**How many polysilicon–oxide pairs can my wafer carry, judging from four bow readings?**

I have a gate-first stack on one side of wafers of radius $a$ = 150 mm and thickness $t_s$ = 775 µm. Two test wafers, A and B, each carry $N_0$ = 32 pairs. Wafer A is then cut with parallel slits along $x$. Bow is the height of the rim above the tangent plane at the centre, positive toward the stack side, with the bare wafer's shape subtracted. The readings are made up for this exercise and rounded, each with an independent standard error $s$ = 2 µm.

| Wafer | Polysilicon $u$ (nm) | Oxide $v$ (nm) | Bow (µm) |
|---|---|---|---|
| A, blanket | 30 | 20 | $b_A$ = −63 |
| B, blanket | 20 | 30 | $b_B$ = −125 |
| A, along slits | 30 | 20 | $b_x$ = −66 |
| A, across slits | 30 | 20 | $b_y$ = 9 |

What are the layer stresses? Has the stress across the slits changed sign? How many pairs of type A fit under a peak-to-valley limit of $b$ = 200 µm?

---

**Answer**

**Model.** Treat the wafer as a free, weightless, isotropic plate in linear small-deflection theory, with assumed biaxial modulus $M$ = 180 GPa and assumed Poisson ratio $\nu$ = 0.25. The inferred stresses belong to this model. Take the thin-film limit, in which the stack exerts a force on the surface but adds no stiffness.

With tension positive, one blanket pair carries the force per unit width

$$q=\sigma_p u+\sigma_o v,$$

where $\sigma_p$ and $\sigma_o$ are the polysilicon and oxide stresses. After slitting, its averages over many slits are $q_x$ and $q_y$. Take the stresses as independent of layer thickness, and $q,q_x,q_y$ as uniform over the wafer and independent of the pair count $N$.

**From forces to bow.** A deflection $w=(\kappa_xx^2+\kappa_yy^2)/2$ produces strains $-z\kappa_x$ and $-z\kappa_y$ at height $z$ above the midplane. The stack sits at $z=t_s/2$, so the curvature-dependent energy per area is

$$U=\frac D2\left(\kappa_x^2+\kappa_y^2+2\nu\kappa_x\kappa_y\right)-\frac{Nt_s}{2}\left(q_x\kappa_x+q_y\kappa_y\right),\qquad D=\frac{Mt_s^3}{12(1+\nu)}.$$

Minimising gives $D(\kappa_x+\nu\kappa_y)=Nt_sq_x/2$ and the same with $x$ and $y$ exchanged. The bows $b_i=\kappa_ia^2/2$ are therefore

$$b_x=CN\,\frac{q_x-\nu q_y}{1-\nu},\qquad b_y=CN\,\frac{q_y-\nu q_x}{1-\nu},\qquad C=\frac{3a^2}{Mt_s^2}.\tag{1}$$

A blanket stack has $q_x=q_y=q$ and makes a bowl of bow $CNq$. The limit $b$ then requires

$$N\le\frac{bMt_s^2}{3|q|a^2}.\tag{2}$$

**Layer stresses.** Dividing the blanket readings by $CN_0$ gives $q_A$ = -3.15 N/m and $q_B$ = -6.26 N/m, each with error $\delta q=s/(CN_0)$ = 0.10 N/m. With $\Delta=u_Av_B-u_Bv_A$,

$$\sigma_p=\frac{v_Bq_A-v_Aq_B}{\Delta},\qquad \sigma_o=\frac{u_Aq_B-u_Bq_A}{\Delta}.$$

Separating the stresses thus requires $\Delta\neq0$, meaning different thickness ratios on the two wafers. Treating the thicknesses as error-free and adding the independent errors in quadrature,

$$\delta\sigma_p=\frac{\sqrt{v_A^2+v_B^2}}{|\Delta|}\,\delta q,\qquad \delta\sigma_o=\frac{\sqrt{u_A^2+u_B^2}}{|\Delta|}\,\delta q.$$

The polysilicon is tensile, $\sigma_p$ = 61 ± 7 MPa, and the oxide compressive, $\sigma_o$ = -249 ± 7 MPa. Both come from the same readings, so they have the covariance $-(u_Av_A+u_Bv_B)\,\delta q^2/\Delta^2$, a correlation coefficient of -0.92. Including it when recombining them into $q_A$ returns the original error $\delta q$.

**After slitting.** Inverting (1),

$$q_x=\frac{b_x+\nu b_y}{(1+\nu)CN_0},\qquad q_y=\frac{b_y+\nu b_x}{(1+\nu)CN_0},$$

each with error $\delta q\sqrt{1+\nu^2}/(1+\nu)$ = 0.08 N/m. The values are $q_x$ = -2.55 N/m and $q_y$ = -0.30 N/m. Both are still compressive.

To see why the curvature reverses nevertheless, put $r=q_y/q_x$. By (1), $b_xb_y$ has the sign of $(1-\nu r)(r-\nu)$. For $|r|\le1$ the wafer is a bowl if $r>\nu$, a cylinder if $r=\nu$, and a **saddle if $r<\nu$**. In the last case the Poisson response to $q_x$ determines the sign of the bow across the slits when $r>0$.

The bows $b_x$ and $b_y$ from (1) are plotted against $r$ for $N_0$ = 32 pairs, with $q_x$ = -2.55 N/m and $\nu$ = 0.25 held fixed. As $r$ falls from the bowl at $r=1$, $b_x$ stays negative, while $b_y$ turns positive at $r=\nu$, before $q_y$ changes sign at $r=0$. The readings lie between these two values, where the wafer is a saddle although both forces are compressive.

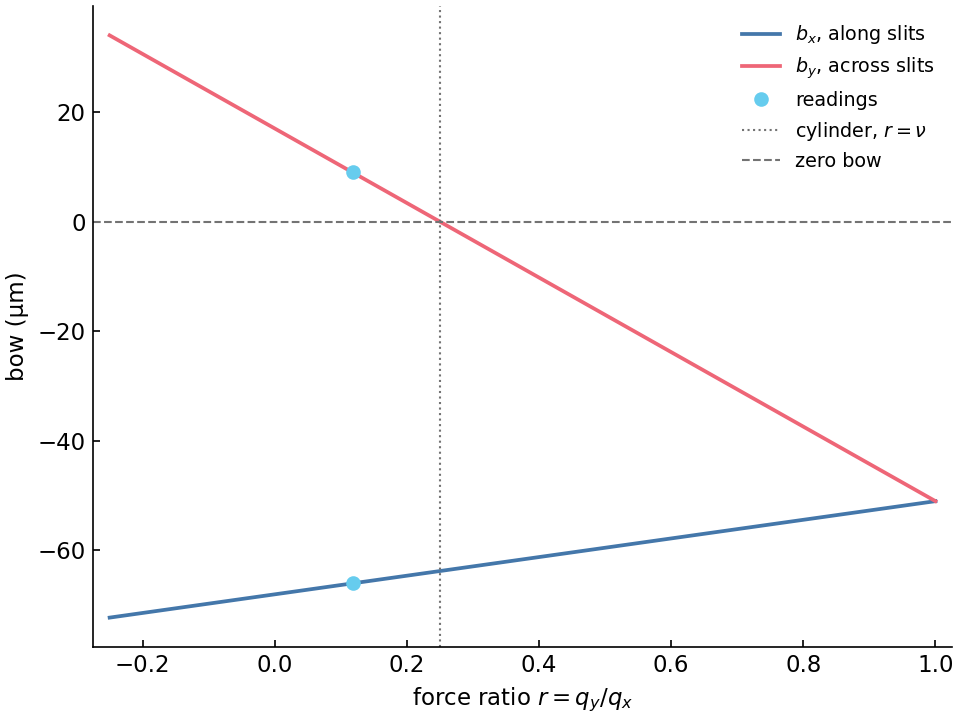

Differentiating $r=(b_y+\nu b_x)/(b_x+\nu b_y)$ with respect to both readings gives, to first order,

$$\delta r=\frac{(1-\nu^2)\sqrt{b_x^2+b_y^2}}{(b_x+\nu b_y)^2}\,s,$$

so $r$ = 0.12 ± 0.03, below $\nu$. An error in the assumed $\nu$ enters $r$ with the factor $\partial r/\partial\nu=(b_x^2-b_y^2)/(b_x+\nu b_y)^2$ = 1.05.

**Number of pairs.** Substituting $q_A=b_A/(CN_0)$ into (2) cancels $C$:

$$N\le N_{\rm bowl}=\frac{N_0b}{|b_A|},\qquad \frac{\delta N_{\rm bowl}}{N_{\rm bowl}}=\frac{s}{|b_A|}.$$

The saddle has its highest and lowest points on the rim, on perpendicular axes, so its peak-to-valley height is $|b_x-b_y|$. This height is also proportional to $N$, and the readings give

$$N\le N_{\rm saddle}=\frac{N_0b}{|b_x-b_y|},\qquad \frac{\delta N_{\rm saddle}}{N_{\rm saddle}}=\frac{\sqrt2\,s}{|b_x-b_y|}.$$

With these first-order errors, $N_{\rm bowl}$ = 101.6 ± 3.2 and $N_{\rm saddle}$ = 85.3 ± 3.2.

An error in $M$, $t_s$ or $a$ multiplies every inferred stress by a common factor, with relative change $\delta M/M+2\,\delta t_s/t_s-2\,\delta a/a$. It leaves both pair limits unchanged for wafers identical to the test wafers.

The slits have reduced the magnitude of the force in both directions, yet increased the peak-to-valley height. The slit wafer therefore sets the limit: **85 pairs**, with a standard error of 3 pairs.